# Einstein-type formula, reciprocity and bounds for lattice Onsager coefficients

## Statement

Let a lattice gas in a periodic cell of volume $V$ satisfy premises 1–4 below. Let $\mathbf R_i(t)$ be the summed displacement, during a time $t$, of all atoms of species $i$ in the cell, not folded back at the cell boundary. Then

$$L_{ij}=\lim_{t\to\infty}\frac{\langle \mathbf R_i(t)\cdot\mathbf R_j(t)\rangle}{6Vk_BT\,t},\tag{1}$$

where the average is taken in equilibrium without forces. It follows that

$$L_{ij}=L_{ji},\qquad L_{ii}\ge 0,\qquad L_{ij}^2\le L_{ii}L_{jj}.\tag{2}$$

## Premises and conventions

1. **States and jumps.** The cell has finitely many configurations $m$, with fixed numbers of atoms and vacancies. A jump $e$ leads from configuration $e_-$ to $e_+$ at a constant rate $w_e>0$. Jumps connect all configurations. Each jump $e$ has a reverse $\bar e$ with opposite displacements.
2. **Detailed balance.** With equilibrium probabilities $p_m$, the frequency $q_e=p_{e_-}w_e$ satisfies $q_e=q_{\bar e}$.
3. **Forces.** A uniform force $\mathbf F_j$ acts on each atom of species $j$. The label $\mu=(i,\alpha)$ combines a species and a Cartesian axis, and $d_\mu(e)$ is the corresponding summed displacement in jump $e$. The forced rates are differentiable in the forces and obey
$$\frac{w_e^F}{w_{\bar e}^F}=\frac{w_e}{w_{\bar e}}\exp\Big(\sum_\nu \frac{F_\nu d_\nu(e)}{k_BT}\Big).$$
4. **Fluxes and symmetry.** The number flux relative to the lattice is $J_\mu=V^{-1}\langle \dot R_\mu\rangle_F$ in the steady state, and $J_\mu=\sum_\nu L_{\mu\nu}F_\nu$ to first order. The unforced equilibrium process has the rotational symmetry of a cubic crystal.

## Proof

**Step 1: tools.** Write $\Delta f(e)=f(e_+)-f(e_-)$ and $(f,g)=\sum_m p_mf(m)g(m)$. Define

$$(\mathcal Lf)(m)=\sum_{e_-=m}w_e\,\Delta f(e),\qquad u_\mu(m)=\sum_{e_-=m}w_e\,d_\mu(e).$$

Here $\mathcal Lf$ is the mean rate of change of $f$, and $u_\mu$ is the mean drift velocity from configuration $m$. Averaging each sum over jumps with the same sum over reversed jumps gives, because $q_e=q_{\bar e}$,

$$(f,\mathcal Lg)=-\tfrac12\sum_e q_e\,\Delta f\,\Delta g,\qquad (f,u_\mu)=-\tfrac12\sum_e q_e\,d_\mu\,\Delta f.\tag{3}$$

Thus $\mathcal L$ is symmetric. If $\mathcal Lf=0$, then $(f,\mathcal Lf)=0$ forces $\Delta f=0$ for every jump, and $f$ is constant because the configurations are connected. Equation (3) with $f=1$ gives $(1,u_\mu)=0$. Since the range of a symmetric operator on a finite space is the orthogonal complement of its kernel, there is a unique $g_\mu$ with

$$\mathcal Lg_\mu=-u_\mu,\qquad (1,g_\mu)=0.\tag{4}$$

**Step 2: linear response.** Premise 3 fixes the part of $\ln w_e^F$ that is odd under reversal. To first order,

$$w_e^F=w_e\Big[1+\sum_\nu\frac{F_\nu d_\nu(e)}{2k_BT}+s_e\Big],\qquad s_e=s_{\bar e}.$$

The stationary distribution of a connected finite chain is a differentiable function of its rates, so write it as $p_m[1+\varphi(m)]$ with $(1,\varphi)=0$. Stationarity means that the mean rate of change of every function $f$ vanishes:

$$\sum_e q_e\Big[\varphi(e_-)+\sum_\nu\frac{F_\nu d_\nu(e)}{2k_BT}+s_e\Big]\Delta f(e)=0.$$

The $s_e$ term cancels between $e$ and $\bar e$. The first term is $(\varphi,\mathcal Lf)=(f,\mathcal L\varphi)$, and by (3) the second is $-\sum_\nu F_\nu(f,u_\nu)/k_BT$. As $f$ is arbitrary,

$$\mathcal L\varphi=\frac1{k_BT}\sum_\nu F_\nu u_\nu,\qquad\text{hence}\qquad \varphi=-\frac1{k_BT}\sum_\nu F_\nu g_\nu .$$

The flux is $VJ_\mu=\sum_e q_e[\varphi(e_-)+\sum_\nu F_\nu d_\nu/(2k_BT)+s_e]\,d_\mu$. The $s_e$ term cancels again, which leaves

$$Vk_BT\,L_{\mu\nu}=\tfrac12\sum_e q_e\,d_\mu d_\nu-(u_\mu,g_\nu).\tag{5}$$

**Step 3: equilibrium fluctuations.** Without forces, let $m_t$ be the configuration at time $t$ and set

$$M_\mu(t)=R_\mu(t)+g_\mu(m_t)-g_\mu(m_0).$$

A jump changes $M_\mu$ by $D_\mu(e)=d_\mu(e)+\Delta g_\mu(e)$. From any configuration, $\sum_{e_-=m}w_eD_\mu=u_\mu+\mathcal Lg_\mu=0$. In the mean rate of change of $M_\mu M_\nu$, namely the average of $\sum w_e[(M_\mu+D_\mu)(M_\nu+D_\nu)-M_\mu M_\nu]$, the terms linear in $D$ therefore vanish. Since $M_\mu(0)=0$ and the process is stationary,

$$\langle M_\mu(t)M_\nu(t)\rangle=t\sum_e q_e\,D_\mu D_\nu .$$

The difference $R_\mu-M_\mu$ is bounded, because $g_\mu$ takes finitely many values. By the Cauchy–Schwarz inequality, replacing $M$ by $R$ changes the average by at most a term of order $\sqrt t$ plus a constant. Division by $t$ removes both in the limit:

$$\lim_{t\to\infty}\frac{\langle R_\mu R_\nu\rangle}{t}=\sum_e q_e\,D_\mu D_\nu.\tag{6}$$

**Step 4: identification.** Expand the right side of (6) with (3) and (4):

$$\sum_e q_eD_\mu D_\nu=\sum_e q_ed_\mu d_\nu-2(g_\nu,u_\mu)-2(g_\mu,u_\nu)+2(g_\mu,u_\nu).$$

The last two terms cancel. Comparison with (5) yields

$$L_{\mu\nu}=\frac1{2Vk_BT}\sum_e q_e\,D_\mu D_\nu=\lim_{t\to\infty}\frac{\langle R_\mu R_\nu\rangle}{2Vk_BT\,t}.\tag{7}$$

**Step 5: cubic symmetry.** A twofold rotation about $x$ reverses $y$ and $z$, so $\langle R_i^xR_j^y\rangle=0$, and likewise for the other unequal axes. Threefold rotations permute the axes, so $\langle R_i^xR_j^x\rangle=\langle\mathbf R_i\cdot\mathbf R_j\rangle/3$. Equation (7) becomes (1).

**Step 6: reciprocity and bounds.** The product in (1) is symmetric in $i$ and $j$, hence $L_{ij}=L_{ji}$. By (7), $L_{ij}$ is a scalar product, with weights $q_e/(2Vk_BT)>0$, of the lists $D_{ix}(e)$ and $D_{jx}(e)$. Its diagonal values are non-negative, and the Cauchy–Schwarz inequality gives $L_{ij}^2\le L_{ii}L_{jj}$. This proves (2). $\blacksquare$

## Illustration: vacancy-mediated fcc Ni–Cu random alloy

**Model.** The cubic cell has lattice parameter $a$ and one vacancy. An atom of species $i$ next to the vacancy exchanges with it at rate $w_i$, whatever its surroundings. All configurations are equally probable, and forward and reverse rates are equal, so detailed balance holds. The neighbour graph is connected, looks the same from each site and contains triangles; for a cell of more than seven sites, Wilson's theorem on moving a hole through a graph then ensures that all configurations are connected. Let $c_i$ be the atomic fraction of species $i$ among the atoms.

**Sum rule.** If the vacancy jumps by $\mathbf s$, the atom moves by $-\mathbf s$. The twelve vectors $\mathbf s$ add up to zero, so $\sum_j u_{jx}/w_j=0$, and by (4) $\sum_j g_{jx}/w_j=0$. One species moves in each jump, so (5) gives

$$\sum_j\frac{L_{ij}}{w_j}=\frac{c_i}{2Vk_BT}\sum_{\mathbf s}s_x^2=Kc_i,\qquad K=\frac{a^2}{Vk_BT},$$

because eight of the twelve vectors have $s_x=\pm a/2$ and four have $s_x=0$. Written out,

$$L_{\rm NiNi}=w_{\rm Ni}\Big(Kc_{\rm Ni}-\frac{L_{\rm NiCu}}{w_{\rm Cu}}\Big),\qquad L_{\rm CuCu}=w_{\rm Cu}\Big(Kc_{\rm Cu}-\frac{L_{\rm NiCu}}{w_{\rm Ni}}\Big).\tag{8}$$

**Bracket.** By (3) and (4), $(u_{ix},g_{ix})=-(g_{ix},\mathcal Lg_{ix})\ge0$, so (5) gives $L_{ii}\le Kc_iw_i$. With (8) this means $L_{\rm NiCu}\ge0$. Inserting (8) into $L_{\rm NiCu}^2\le L_{\rm NiNi}L_{\rm CuCu}$ cancels the squares and leaves a linear inequality, so that

$$0\le L_{\rm NiCu}\le \frac{K\,c_{\rm Ni}c_{\rm Cu}}{c_{\rm Ni}/w_{\rm Ni}+c_{\rm Cu}/w_{\rm Cu}}.\tag{9}$$

**Numbers.** The temperature is 1200 K. The assumed model parameters are $a=$ 0.36 nm, $w_{\rm Ni}=$ 5 × 10⁸ s⁻¹, $w_{\rm Cu}=$ 2 × 10⁹ s⁻¹, and a cell of 25 cubic unit cells along each edge with 20833 Ni atoms, 41666 Cu atoms and one vacancy. Thus $c_{\rm Ni}=1/3$ and $c_{\rm Cu}=2/3$. Equations (8) and (9) give, in m⁻¹ J⁻¹ s⁻¹:

| Coefficient | Lower bound | Upper bound |
|---|---|---|
| $L_{\rm NiCu}$ | 0 | 2.38 × 10³³ |
| $L_{\rm NiNi}$ | 1.19 × 10³³ | 1.79 × 10³³ |
| $L_{\rm CuCu}$ | 4.77 × 10³³ | 1.43 × 10³⁴ |

By (1), the long-time value of $\langle\mathbf R_{\rm Ni}\cdot\mathbf R_{\rm Cu}\rangle/t$ in this model lies between 0 and 1.73 × 10⁸ nm² s⁻¹. Since $L_{\rm NiCu}\ge0$, a force on the Ni atoms alone cannot drive a Cu flux against the direction of that force in linear response.

The upper bound on $L_{\rm NiCu}$ from (9) is plotted against $c_{\rm Ni}$ for $w_{\rm Cu}/w_{\rm Ni}=1$, 4 and 9, with $w_{\rm Ni}=$ 5 × 10⁸ s⁻¹, $T=$ 1200 K, $a=$ 0.36 nm and the cell size held fixed. It vanishes at both pure compositions, and its maximum rises and moves to lower Ni fractions as the Cu exchange rate increases. For the ratio 4 used in the table, the maximum lies at the table's composition, $c_{\rm Ni}=1/3$, marked by the vertical line.

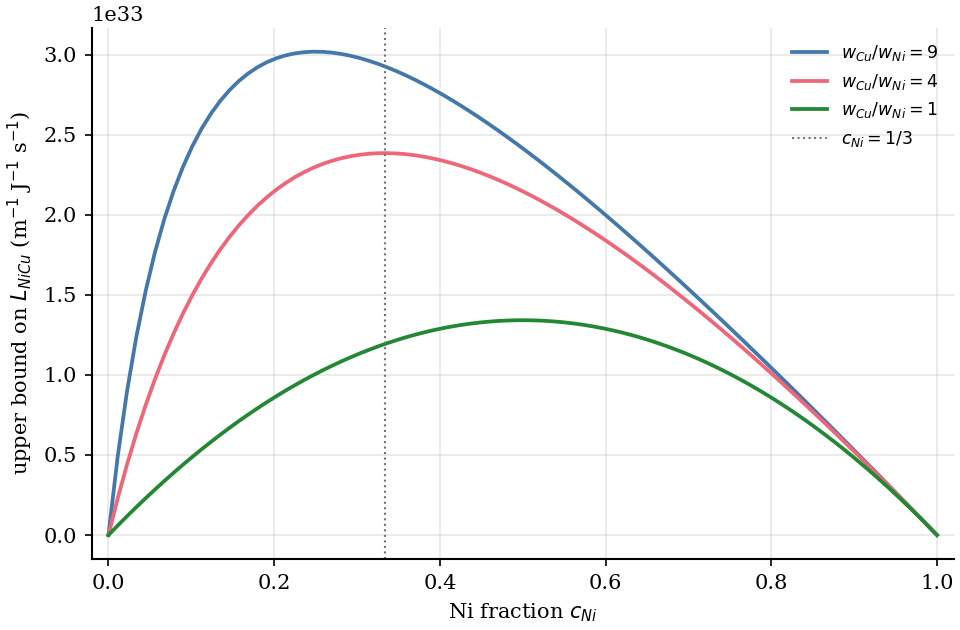

